APPENDIX. Growth of a compound layer whose grain boundaries coarsen: limits and scaling

1. Model and conventions

A columnar layer of Ni₃Sn₄ with thickness h separates solid Ni from liquid Sn. The premises are constant temperature, a liquid saturated with Ni so that the layer does not dissolve, and transport across the layer along grain boundaries alone. The boundaries have width δ and cross the whole layer. The lateral grain size d, much larger than δ, is uniform through the thickness.

The composition difference across the layer is fixed, so the flux in a boundary varies as 1/h. Boundaries occupy a fraction of the cross-section proportional to δ/d. Hence

(1)  h dh/dt = Kδ/d.

K has the unit m²/s. It collects the boundary diffusivity, the driving composition difference, the volume conversion and the shape factor of the columns. The grains start at size d₀ and coarsen as

(2)  d = d₀(1 + t/τ)^m,  m ≥ 0.

For t ≫ τ this becomes d = B t^m with B = d₀/τ^m. For t ≪ τ the grains are nearly fixed.

2. Dimensional analysis and solution

K, δ and d₀ enter the growth law through A = Kδ/d₀, of dimension length²/time. The dimensional quantities h, t, A, τ and the initial thickness h₀ involve two dimensions and therefore form three groups, which join the pure number m:

H = h/ℓ,  s = t/τ,  H₀ = h₀/ℓ,  with ℓ = (Aτ)^(1/2).

Equation (1) becomes H dH/ds = (1 + s)^(−m). Integration for m ≠ 1 gives

(3)  (H² − H₀²)/2 = F(s),  F(s) = [(1 + s)^(1−m) − 1]/(1 − m).

The local growth exponent is

(4)  n = d ln h/d ln t = s(1 + s)^(−m)/H².

3. Short and long times

Short times, s ≪ 1. Expansion of F gives F = s − ms²/2 + …. With h₀ = 0,

h = (2At)^(1/2) [1 − mt/(4τ) + …].

This is parabolic growth with fixed grains, slowed by the first coarsening. The inequality 1 − mu ≤ (1 + u)^(−m) ≤ 1, integrated from 0 to s, shows that coarsening removes at most the fraction ms/2 from h² − h₀².

If h₀ > 0, the earliest growth is linear:

h = h₀ + At/h₀ − [(A²/2)/h₀³ + mA/(2τh₀)]t² + ….

Long times, s ≫ 1, with 0 < m < 1. Equation (3) gives

(5)  H = [2/(1 − m)]^(1/2) s^((1−m)/2) [1 − (C/2)s^(−(1−m)) + …],  C = 1 − (1 − m)H₀²/2.

In dimensional form the leading term is

(6)  h = [2Kδ/(B(1 − m))]^(1/2) t^((1−m)/2).

For m = 1/3 the thickness grows as t^(1/3). Equation (6) also solves (1) at all t > 0 when d = B t^m from the start and h₀ = 0. Differentiating the logarithm of (5) gives

n = [(1 − m)/2][1 + C s^(−(1−m)) + …].

The limiting exponent is thus approached from above if H₀² < 2/(1 − m), and from below if H₀² > 2/(1 − m).

Crossover. The fixed-grain law H²/2 = s meets the coarsening law H²/2 = s^(1−m)/(1 − m) at

(7)  t× = τ(1 − m)^(−1/m).

For m = 1/3 the ratio t×/τ is 3.375. For small m the crossover time t× tends to eτ(1 + m/2), and it diverges as m → 1.

4. Initial thickness and transport strength

Let g² = 2AτF(t/τ), so that h² = h₀² + g². The two regimes are

g ≪ h₀:  h = h₀ + (g²/2)/h₀ − …
g ≫ h₀:  h = g + (h₀²/2)/g − ….

At fixed t, τ and m, the added thickness is therefore proportional to K, δ and 1/d₀ when these are small. When they are large, h varies as the square root of each. The crossover g = h₀ lies at A = h₀²/(2τF), or, read as a time, at

(8)  t₀ = τ{[1 + (1 − m)H₀²/2]^(1/(1−m)) − 1}.

For H₀ ≪ 1 this reduces to t₀ = (h₀²/2)/A, and a parabolic window opens between t₀ and t×.

Inside that window both ends lower the exponent. For s ≪ 1 and H₀² ≪ s, equation (4) gives

n = 1/2 − ms/4 − (H₀²/4)/s + ….

The sum of the two deficits is smallest where they are equal. The largest exponent and its time are, to leading order,

(9)  n* = 1/2 − m^(1/2)H₀/2,  t* = h₀[τ/(mA)]^(1/2).

These hold for H₀ ≪ m^(1/2) with 0 < m < 1. An exponent slightly below 1/2 can thus come from the initial layer as well as from coarsening. The sign of its drift separates the two: n rises with time before t* and falls after it.

5. Coarsening exponent and coarsening time

Small m. To first order,

F = s − m[(1 + s)ln(1 + s) − s] + ….

The expansion requires m ln(1 + s) ≪ 1. The crossover, where d has grown by the factor e, is at m = 1/ln(1 + s).

m near 1. With L = ln(1 + s) and (1 − m)L ≪ 1,

F = L + (1 − m)L²/2 + ….

At m = 1 the growth is logarithmic, (H² − H₀²)/2 = ln(1 + s). The power law separates from it at |1 − m|L of order 1.

m > 1. The layer stops at H² = H₀² + 2/(m − 1). The remaining deficit in H² is 2(1 + s)^(−(m−1))/(m − 1). As m → ∞ the final thickness tends to h₀.

Large τ at fixed d₀ and t restores parabolic growth, with the correction mt/(4τ) found above. For small τ and 0 < m < 1, g² tends to 2Aτ^m t^(1−m)/(1 − m). This vanishes with τ, because the boundaries are lost before they carry much material.

6. Numbers for a model layer

All parameters are assumed, so the results belong to the model: K = 10⁻¹² m²/s, δ = 0.5 nm, d₀ = 500 nm, τ = 2000 s, h₀ = 100 nm and m = 1/3. They give A = 1.00 × 10⁻¹⁵ m²/s, ℓ = 1410 nm and H₀ = 0.0707.

The table compares the full solution (3) with the fixed-grain law (2At)^(1/2) and the coarsening law (6), both taken with h₀ = 0.

t (s) | d (nm) | h, full (nm) | h, fixed grains (nm) | h, coarsening law (nm) | n
60 | 505 | 360 | 346 | 761 | 0.459
600 | 546 | 1080 | 1100 | 1640 | 0.475
6000 | 794 | 3020 | 3460 | 3530 | 0.414
60000 | 1570 | 7300 | 1.10 × 10⁴ | 7610 | 0.359

In the first row the initial layer lifts h above the fixed-grain law. In the later rows h lies below both limiting laws.

The initial layer governs up to t₀ = 5.00 s, and coarsening takes over around t× = 6750 s. At t×, a layer with h₀ = 0 has 86.3 percent of the thickness at which the two limiting laws meet.

After 600 s the grains have widened by 9.14 percent and are nearly fixed. The crossover value of m at this time is 3.81. It exceeds 1, so no m between 0 and 1 reaches the strongly coarsened regime by then. The crossover in transport strength is at A = 8.72 × 10⁻¹⁸ m²/s, a factor 115 below the assumed value; the thickness therefore follows the square-root regime in K, δ and 1/d₀.

Equation (9) predicts a largest exponent of 0.480 at 245 s. Maximising (4) numerically gives 0.481 at 263 s. The model layer thus never reaches the exponent 1/2, and at long times its exponent falls towards 1/3.

The exponent n of the model layer rises with time, passes through a broad maximum below 1/2 and then falls towards 1/3. Its rise follows the curve for fixed grains with the same initial layer, and its fall follows the curve for coarsening grains with h₀ = 0. The full solution is plotted against t for h₀ = 100 nm and m = 1/3, and all curves share K = 10⁻¹² m²/s, δ = 0.5 nm and d₀ = 500 nm, with τ = 2000 s where the grains coarsen.

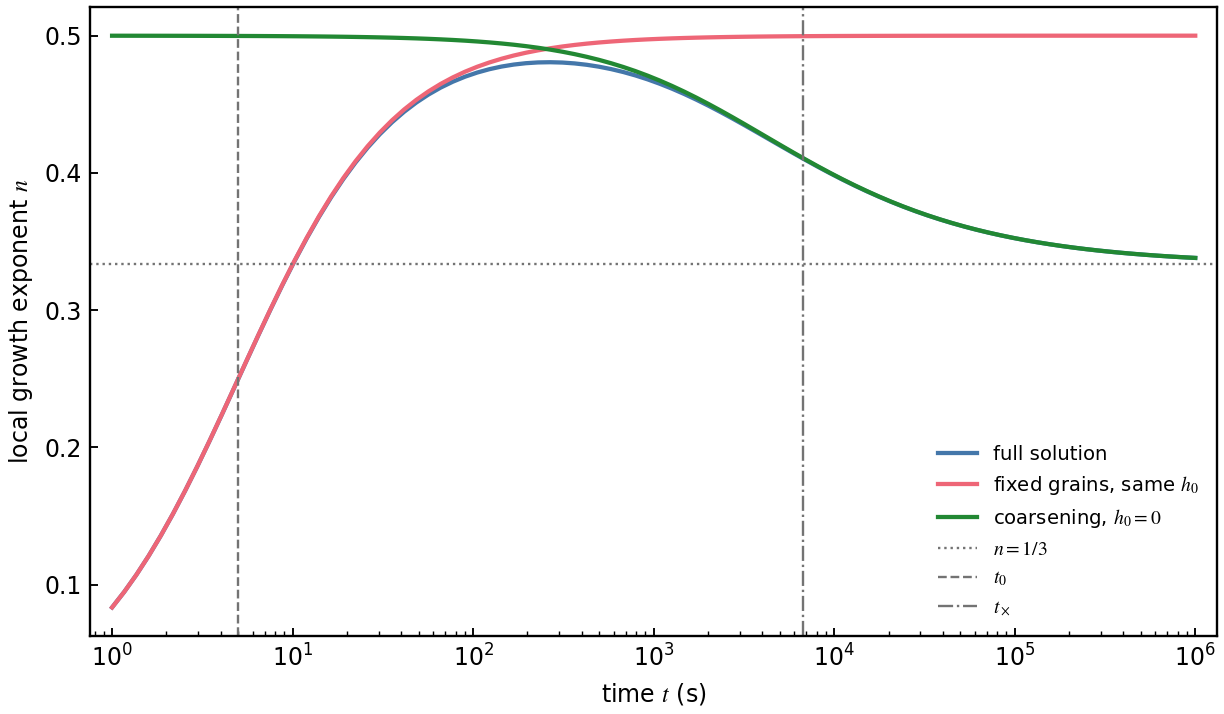

